The heights below are read from the solid black curve, each good to about ±0.01. The curve gives the logarithm of how much faster a Si-H bond breaks thermally than a Si-D bond. It comes from transition-state theory with a harmonic stretch in the well (2100 and 1510 cm⁻¹), which turns into the escaping motion at the saddle. Tunnelling and changes in the bending modes are left out.

| $1/k_BT$ (eV⁻¹) | $\ln(k_H/k_D)$ |
|---|---|
| 0 | 0.33 |
| 10 | 0.46 |
| 20 | 0.75 |
| 30 | 1.10 |
| 40 | 1.46 |

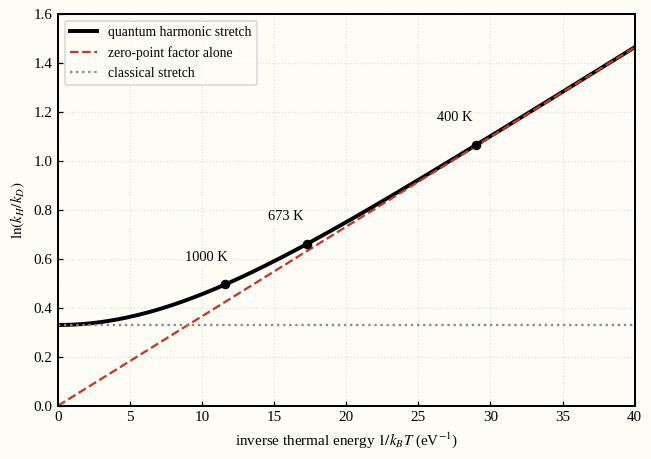

Take differences down the right-hand column: 0.13, 0.29, 0.35, 0.36. Each belongs to a step of 10 eV⁻¹, so the mean slopes are 13, 29, 35 and 36 meV, uncertain by about 2 meV. The slope is an energy, and it has a direct meaning.

In this model the rate ratio is $k_H/k_D=Q_D/Q_H$, where $Q$ is the partition function of the stretch in the well. Since $-\,d\ln Q/d(1/k_BT)$ is the mean energy $\langle E\rangle$ of that stretch,

$$\frac{d\ln(k_H/k_D)}{d(1/k_BT)}=\langle E\rangle_H-\langle E\rangle_D .$$

The table therefore measures how much more vibrational energy the Si-H stretch holds than the Si-D stretch, a quantity with no axis of its own in the figure.

On the cold side, the last two slopes agree within reading error. Both stretches are nearly in their ground states, and the difference has settled at that of the zero-point energies, which is the slope of the red dashed line: about 37 meV. Towards the left edge the black curve flattens. Each stretch then holds nearly $k_BT$, whatever its mass, and the energy difference vanishes. The rate ratio still stays above 1, because the lighter atom oscillates faster.

Now estimate the difference at 673 K. Read the black curve at 12.5 and at 22.5 eV⁻¹, on either side of the marked point, and divide the rise by 10 eV⁻¹. The result falls several meV short of the red line's slope, although the two curves lie only about 0.03 apart there. Deuterium's closer levels are already collecting more thermal energy than hydrogen's, which makes up part of its zero-point deficit.

Your number is also what an experimenter would find, within this model, by fitting separate Arrhenius lines to the two isotopes near 673 K and subtracting the activation energies. Taken as the zero-point difference, it would be too small, even though the zero-point factor alone gives nearly the right rate ratio.